Dear colleague,

The quenching time of a passively ballasted avalanche diode follows from one equation for the node voltage and one condition for the end of the avalanche. I set both out below as a problem with its solution, in symbols first, so that you can put your own resistances in place of mine.

PROBLEM

The cathode of a CMOS single-photon avalanche diode is connected through a ballast resistor RL to an ideal supply at the voltage VB + Vex. Here VB is the breakdown voltage and Vex the excess bias. The anode is grounded. The whole capacitance between the cathode node and ground, junction included, is lumped into one constant C. Before t = 0 the diode carries no current, so the node sits at the supply voltage. At t = 0 a photon triggers an avalanche.

While the avalanche runs, the diode is modelled as a voltage source VB in series with a constant resistance Rd. Its current at node voltage V is then i = (V − VB)/Rd. The build-up of the avalanche is taken as instantaneous. The avalanche ends at the moment when i has fallen to the latching current Iq, which is treated as a sharp threshold.

Given:
   node capacitance   C = 50 fF
   ballast resistor   RL = 300 kΩ
   excess bias        Vex = 3 V

Assumed parameters of the model:
   diode resistance   Rd = 2 kΩ
   latching current   Iq = 100 µA

Find
(a) the initial current, the current towards which the decay tends, and whether the avalanche quenches;
(b) the quenching time tq;
(c) the charge that passes through the diode in one avalanche, and the parts of it supplied by the capacitance and by the ballast;
(d) the ballast below which quenching fails, and tq for ballasts of 30, 100 and 1000 kΩ;
(e) the change of tq if the latching current is 80 µA instead, again an assumed value.

SOLUTION

Step 1: the node equation

Count the ballast current as positive when it flows into the node, and the diode current as positive when it flows from the node to ground. The difference of the two charges the capacitance:

   C dV/dt = (VB + Vex − V)/RL − (V − VB)/Rd.

Let u = V − VB be the part of the node voltage above breakdown. Since VB is constant, it drops out:

   C du/dt = (Vex − u)/RL − u/Rd.

The left side has the unit F·V/s = A, and each term on the right has V/Ω = A.

Step 2: the decay

The right side vanishes at the voltage

   u∞ = Vex Rd/(Rd + RL).

Measured from this value, the equation becomes

   du/dt = −(u − u∞)/τ,   with τ = C Rd RL/(Rd + RL).

The time constant contains the two resistors in parallel, because each of them leads from the node to a fixed potential. Its unit is F·Ω = (A·s/V)·(V/A) = s.

The currents in the circuit are finite, so the capacitor voltage cannot jump at t = 0, and u(0) = Vex. The solution is

   u(t) = u∞ + (Vex − u∞) exp(−t/τ).

Division by Rd turns this into the diode current:

   i(t) = I∞ + (Ip − I∞) exp(−t/τ),
   Ip = Vex/Rd,
   I∞ = Vex/(Rd + RL).

Step 3: the end of the avalanche

The current falls steadily from Ip and approaches I∞ without reaching it in a finite time. It therefore passes through Iq at a finite time t > 0 if, and only if,

   I∞ < Iq < Ip.

Under this condition, setting i(tq) = Iq gives exp(−tq/τ) = (Iq − I∞)/(Ip − I∞), and hence

   tq = τ ln[(Ip − I∞)/(Iq − I∞)].

If I∞ ≥ Iq, the stopping condition is not met at any finite time, and the diode current settles towards I∞.

(a) Currents

   Ip = 3 V / 2 kΩ = 1.500 mA
   I∞ = 3 V / (2 kΩ + 300 kΩ) = 9.934 µA

The latching current of 100 µA lies between these two values, so the avalanche quenches.

(b) Quenching time

The time constant is

   τ = 50 fF × (2 kΩ × 300 kΩ)/(2 kΩ + 300 kΩ)
     = 50 fF × 1.987 kΩ
     = 99.34 ps.

The two current differences are

   Ip − I∞ = 1490.1 µA,
   Iq − I∞ = 90.07 µA.

Their ratio is the pure number 16.54, with the logarithm 2.806. Therefore

   tq = 99.34 ps × 2.806 = 279 ps.

At this moment the node is still above breakdown by

   uq = Rd Iq = 2 kΩ × 100 µA = 0.200 V.

The voltage step on the cathode during quenching is thus Vex − uq = 2.80 V, downwards.

(c) Charge

Integrate the diode current from 0 to tq:

   Q = I∞ tq + (Ip − I∞) τ [1 − exp(−tq/τ)].

The stopping condition says that (Ip − I∞) exp(−tq/τ) = Iq − I∞. The bracket then simplifies, and

   Q = I∞ tq + τ (Ip − Iq).

With A·s = C as the unit of both terms, the numbers are

   I∞ tq = 2.77 fC,
   τ (Ip − Iq) = 139.1 fC,
   Q = 141.8 fC.

This equals 8.85 × 10⁵ elementary charges.

The same charge can be sorted by its source. The capacitance discharges from Vex to uq and delivers

   QC = C (Vex − uq) = 50 fF × 2.80 V = 140.0 fC.

The ballast delivers the integral of (Vex − u)/RL. Since u = Rd i, that integral is

   QR = (Vex tq − Rd Q)/RL = 1.84 fC.

Integrating the node equation of step 1 over the pulse gives Q = QC + QR, which the numbers satisfy. The two terms of the first split are not these two sources: I∞ tq is the charge of a steady current I∞, whereas the ballast current starts from zero and grows as the node voltage falls.

(d) Choice of ballast

The condition I∞ < Iq, solved for the ballast, reads

   RL > Vex/Iq − Rd = 3 V / 100 µA − 2 kΩ = 28 kΩ.

At or below this value the model diode does not quench.

To see how tq varies above the limit, write the node equation as an expression for dt and integrate over the voltage:

   tq = C ∫ du / [u/Rd − (Vex − u)/RL],   u from uq to Vex.

The bracket is the net discharge current. It is positive over the whole range, because uq > u∞. At each u below Vex it grows when RL grows, since the ballast then refills the node more slowly. The integrand falls, and so does tq. A larger ballast thus quenches faster, although τ itself increases with RL: the larger distance between Iq and I∞ outweighs the longer time constant.

For the three other ballasts, with all other data unchanged:

   RL = 30 kΩ:  τ = 93.8 ps,  I∞ = 93.8 µA,  tq = 508 ps
   RL = 100 kΩ:  τ = 98.0 ps,  I∞ = 29.4 µA,  tq = 298 ps
   RL = 1000 kΩ:  τ = 99.8 ps,  I∞ = 2.99 µA,  tq = 273 ps

In the first line I∞ lies just below Iq, and the current spends more than half of the pulse below twice the latching current. As RL approaches its limit from above, Iq − I∞ tends to zero and tq grows without bound.

In the opposite limit, RL → ∞, the ballast term in the integral vanishes and

   tq → Rd C ln(Ip/Iq) = 2 kΩ × 50 fF × 2.708 = 271 ps.

This is a lower bound on the quenching time for the given Rd, C, Vex and Iq. No finite ballast reaches it, because tq decreases towards it as RL increases. For shorter pulses than this, one of those four quantities has to change.

The quenching time falls steeply at the smallest ballasts shown and then flattens towards the lower bound, drawn as a horizontal line. The curve is tq against RL for C = 50 fF, Vex = 3 V, Rd = 2 kΩ and Iq = 100 µA. It starts at RL = 30 kΩ, a little above the limit of 28 kΩ at which tq grows without bound.

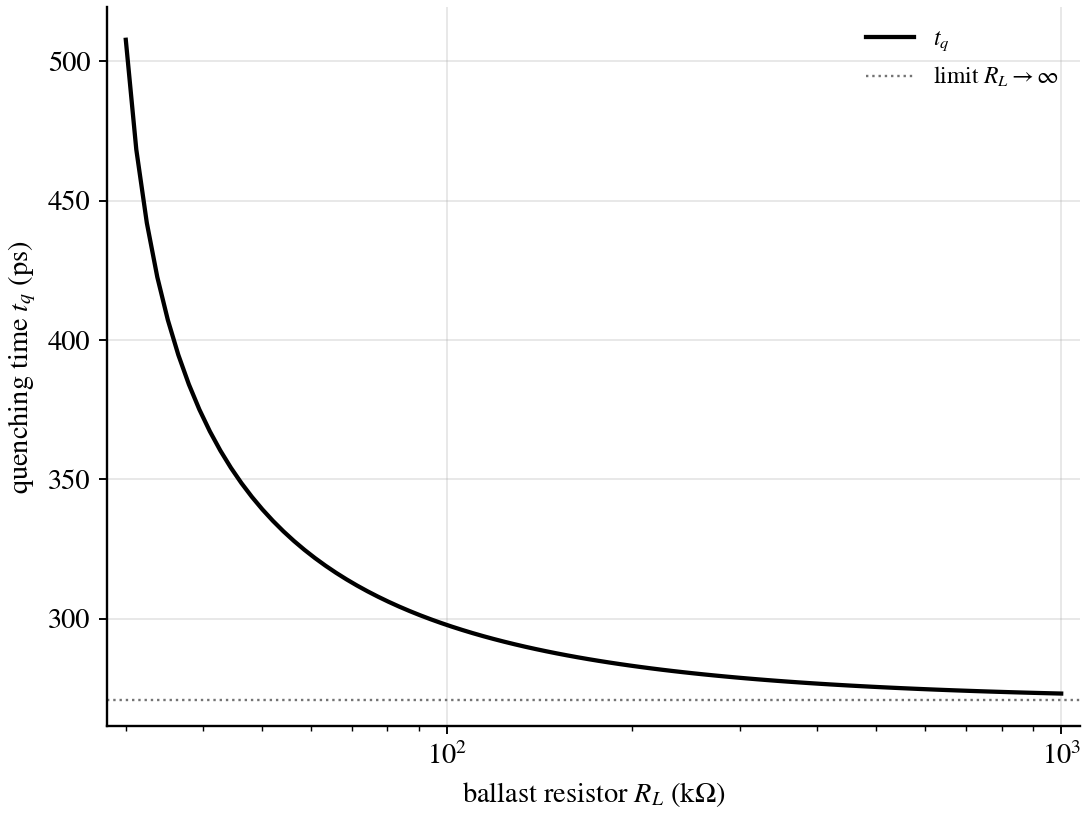

(e) Dependence on the latching current

Differentiate the result of step 3 with respect to Iq, holding everything else fixed:

   dtq/dIq = −τ/(Iq − I∞) = −1.10 ps/µA.

A lower latching current means a longer wait. For Iq = 80 µA the full formula gives

   tq = 99.34 ps × ln[(Ip − I∞)/(80 µA − I∞)] = 304 ps,

which is 24.9 ps more than in part (b). The slope alone would predict an increase of 22.1 ps. The full change is larger because the second derivative, τ/(Iq − I∞)², is positive: the curve of tq against Iq steepens towards lower currents.

For your circuit this means that the value of tq in part (b) is tied to the assumed pair Rd and Iq. Once you have your own values for them, check I∞ < Iq < Ip first, and then put them into the formula of step 3.